## Question

A copper disk sits at open circuit in a deaerated copper(II) perchlorate bath at 40 °C. It is the disk of a rotating ring-disk electrode. No current flows through the disk lead, yet the ring carries an anodic current. I attribute it to

$$\mathrm{Cu + Cu(II) \rightleftharpoons 2\,Cu(I)}$$

at the disk, followed by oxidation of Cu(I) at the ring. The bulk contains no Cu(I). How does the ring current follow from the equilibrium constant, the Cu(II) concentration and the rotation rate?

## Answer

The ring current is the Cu(I) flux leaving the disk, times the disk area, the Faraday constant and the fraction that the ring catches. The flux is set by the Cu(I) concentration at the copper surface, which follows from equilibrium and from the condition of zero disk current.

### Premises and conventions

Subscripts 1 and 2 denote Cu(I) and Cu(II). Their concentrations are $c_1$, $c_2$, their diffusion coefficients $D_1$, $D_2$, and a superscript $s$ marks the disk surface. The bulk values are $c_1=0$ and $c_2=c$. Fluxes $J$ are positive away from the disk, and anodic current is positive.

1. The flow is steady and laminar, with kinematic viscosity $\nu$ and angular velocity $\omega$ in radians per unit time. Near the wall I use the leading terms of the von Kármán flow for a rotating disk,
$$v_r=Brz,\qquad v_z=-Bz^2,\qquad B=a\,\omega^{3/2}\nu^{-1/2},$$
with $a=$ 0.51023.
2. Excess supporting electrolyte lets me omit migration and ohmic drop. Radial diffusion, surface recession and reactions in the solution are also omitted.
3. Both couples, Cu(I)/Cu and Cu(II)/Cu(I), are at Nernst equilibrium at the disk surface.
4. The ring oxidises each arriving Cu(I) ion to Cu(II), so $c_1=0$ at its surface. No other reaction occurs there.
5. The disk has radius $r_1$ and area $A=\pi r_1^2$. The ring extends from $r_2$ to $r_3$, and the gap is inert.

### Step 1: equilibrium at the copper surface

Let $E_1$ and $E_2$ be the formal potentials of Cu(I)/Cu and Cu(II)/Cu(I) in the bath, referred to the concentration $c^\circ$. The metal has one potential, so

$$E_1+\frac{RT}{F}\ln\frac{c_1^s}{c^\circ}=E_2+\frac{RT}{F}\ln\frac{c_2^s}{c_1^s}.$$

Rearranging gives

$$\frac{(c_1^s)^2}{c_2^s}=K,\qquad K=c^\circ\exp\!\left[-\frac{F(E_1-E_2)}{RT}\right].$$

Thus $K$ has the unit of concentration, and it relates *surface* concentrations. Since the potential is uniform over the disk, the left side of the first equation makes $c_1^s$ uniform. Then $c_2^s$ is uniform too.

### Step 2: flux from the rotating disk

With uniform surface and bulk values, each concentration above the disk depends on $z$ alone. Steady convective diffusion then reads

$$D\frac{d^2c}{dz^2}+Bz^2\frac{dc}{dz}=0
\quad\Rightarrow\quad
\frac{dc}{dz}=\left.\frac{dc}{dz}\right|_0 e^{-Bz^3/(3D)}.$$

(Here $c$ stands for either concentration profile.) Integration from the wall to the bulk uses

$$\delta=\int_0^\infty e^{-Bz^3/(3D)}dz=\Gamma(4/3)\left(\frac{3D}{B}\right)^{1/3}.$$

The wall gradient is therefore the bulk value minus the surface value, divided by $\delta$. Fick's law and the expression for $B$ give, for species $i$,

$$J_i=\lambda D_i^{2/3}\nu^{-1/6}\omega^{1/2}\,(c_i^s-c_i^{\rm bulk}),\qquad
\lambda=\frac{a^{1/3}}{3^{1/3}\,\Gamma(4/3)}.$$

Numerically, $\lambda=$ 0.620. This is the Levich coefficient.

### Step 3: zero disk current fixes the surface concentrations

The disk exchanges charge with the solution through Cu(I) and Cu(II) alone. At open circuit the charge carried away is zero:

$$J_1+2J_2=0,\qquad\text{so}\qquad J_2=-\tfrac12 J_1.$$

One Cu(II) ion arrives for every two Cu(I) ions that leave, as the stoichiometry requires. Inserting the fluxes of Step 2 gives

$$c_2^s=c-\frac{\rho}{2}c_1^s,\qquad \rho=\left(\frac{D_1}{D_2}\right)^{2/3}.$$

Equilibrium then becomes a quadratic equation,

$$(c_1^s)^2+\frac{K\rho}{2}c_1^s-Kc=0.$$

Its positive root is

$$c_1^s=\sqrt{Kc}\left(\sqrt{1+\sigma^2}-\sigma\right),\qquad \sigma=\frac{\rho}{4}\sqrt{\frac{K}{c}}.$$

The factor in parentheses accounts for the depletion of Cu(II) at the surface.

### Step 4: the fraction caught by the ring

Beyond the disk edge, $c_1$ depends on $r$ as well:

$$Brz\,\frac{\partial c_1}{\partial r}-Bz^2\frac{\partial c_1}{\partial z}=D_1\frac{\partial^2c_1}{\partial z^2}.$$

Put $x=r^3$ and $\psi=r z(B/D_1)^{1/3}$. The chain rule turns this into

$$3\psi\,\frac{\partial c_1}{\partial x}=\frac{\partial^2c_1}{\partial\psi^2}.$$

The amount crossing the wall between $r$ and $r+dr$ is proportional to $-(\partial c_1/\partial\psi)_0\,dx$, with a constant factor. An amount released at $x'$ therefore spreads downstream as

$$c_1\propto (x-x')^{-2/3}\exp\!\left[-\frac{\psi^3}{3(x-x')}\right],\qquad x>x'.$$

This function solves the equation, has no flux through the wall for $x>x'$, and keeps $\int_0^\infty\psi c_1\,d\psi$ constant, which expresses conservation of the released amount.

Write $x_j=r_j^3$. For one unit released at $x'$, let the ring take up $p(u)\,du$ between $u$ and $u+du$. Zero concentration along the ring requires

$$\int_{x_2}^{x}\frac{p(u)\,du}{(x-u)^{2/3}}=\frac{1}{(x-x')^{2/3}},\qquad x_2<x<x_3.$$

This is an Abel equation, which has one integrable solution:

$$p(u)=\frac{\sqrt3}{2\pi}\,\frac{(x_2-x')^{1/3}}{(u-x_2)^{1/3}(u-x')}.$$

To verify it, substitute

$$\tau^3=\frac{(u-x_2)(x-x')}{(x-u)(x_2-x')}.$$

The left side becomes

$$\frac{3\sqrt3}{2\pi}\,(x-x')^{-2/3}\int_0^\infty\frac{\tau\,d\tau}{1+\tau^3},$$

and the last integral equals $2\pi/(3\sqrt3)$, which yields the right side.

The ring thus catches the fraction $P=\int_{x_2}^{x_3}p\,du$. With $t^3=(u-x_2)/(x_2-x')$,

$$P=\frac{3\sqrt3}{2\pi}\int_0^{T_c}\frac{t\,dt}{1+t^3},\qquad
T_c^3=\frac{r_3^3-r_2^3}{r_2^3-r'^3}.$$

By Step 2 the disk releases Cu(I) uniformly per unit area. The collection efficiency is hence the area average of $P$:

$$N=\int_0^1P\,ds,\qquad s=(r'/r_1)^2.$$

It depends on ratios of the radii, while $D_1$, $\nu$, $\omega$ and the concentrations have dropped out.

### Step 5: the ring current

Cu(I) leaves the disk at the rate $AJ_1$. The ring catches the fraction $N$ and removes one electron from each ion, so $I_R=NFAJ_1$:

$$\boxed{I_R=\lambda NFA\,D_1^{2/3}\nu^{-1/6}\omega^{1/2}\sqrt{Kc}\left(\sqrt{1+\sigma^2}-\sigma\right)}$$

For $\sigma>0$, the inequality $1<1+\sigma^2<(1+\sigma)^2$ gives

$$1-\sigma<\sqrt{1+\sigma^2}-\sigma<1.$$

When $\sigma\ll1$, the surface Cu(II) concentration can therefore be replaced by its bulk value, and

$$I_R\simeq 0.62\,NFA\,D_1^{2/3}\nu^{-1/6}\omega^{1/2}\sqrt{Kc}.$$

This simpler expression exceeds the boxed one by less than the fraction $\sigma$ of its own value. In this limit the current grows as the square root of the Cu(II) concentration.

In the opposite limit, $\sigma\to\infty$, the factor in parentheses tends to $1/(2\sigma)$, so $c_1^s\to2c/\rho$. Then

$$I_R\to2\lambda NFA\,D_2^{2/3}\nu^{-1/6}\omega^{1/2}c.$$

Here the supply of Cu(II) sets the current, and each ion supplied produces two Cu(I) ions. The square-root law has become a linear one.

### Numerical illustration

Take a model copper perchlorate bath at 40 °C, with these conditions:

- Cu(II) concentration: $c=$ 100 mol/m³
- reference concentration: $c^\circ=$ 1000 mol/m³
- rotation: 25 revolutions per second
- radii $r_1$, $r_2$, $r_3$: 2.5, 2.7 and 3.3 mm

The bath parameters are assumed:

- assumed formal potential difference: $E_1-E_2=$ 0.36 V
- assumed diffusion coefficients: $D_1=$ 1.5 × 10⁻⁵ cm²/s and $D_2=$ 10⁻⁵ cm²/s
- assumed kinematic viscosity: $\nu=$ 0.007 cm²/s

The steps then give:

| Quantity | Value |
|---|---|
| $K$ | 0.00161 mol/m³ |
| $\sigma$ | 0.00131 |
| $c_1^s$ | 0.400 mol/m³ |
| $A$ | 0.196 cm² |
| $\omega$ | 157 s⁻¹ |
| $N$ | 0.347 |

The boxed formula yields

**$I_R=$ 28.50 µA.**

The square-root expression, evaluated with the unrounded $\lambda$, gives 28.54 µA. The two differ by less than one percent, so Cu(II) depletion hardly matters in this model bath. The ring current here is the model's prediction for the assumed parameters.

The ring current $I_R$ is plotted against the Cu(II) concentration $c$ at 40 °C, 25 revolutions per second and $E_1-E_2=$ 0.36 V, with the radii, diffusion coefficients and viscosity also held at the values above. The boxed formula follows the linear law at low $c$ and the square-root law at high $c$. The two limiting laws cross at $c=K\rho^2/4$, here 6.9 × 10⁻⁴ mol/m³, far below the concentration of the model bath.

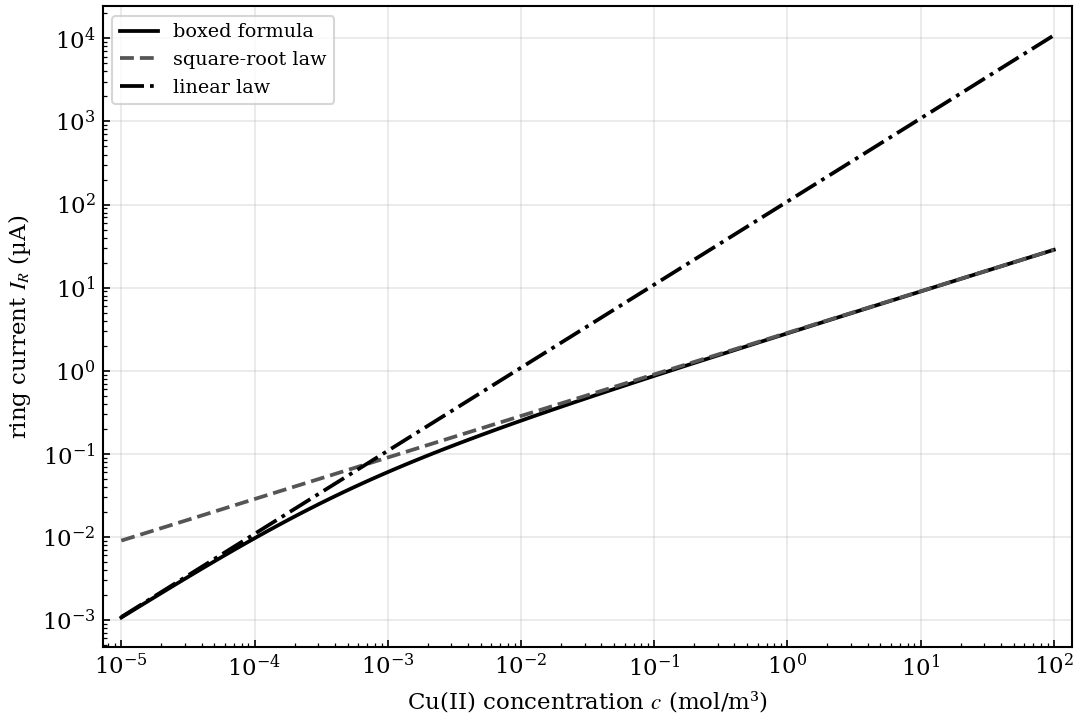

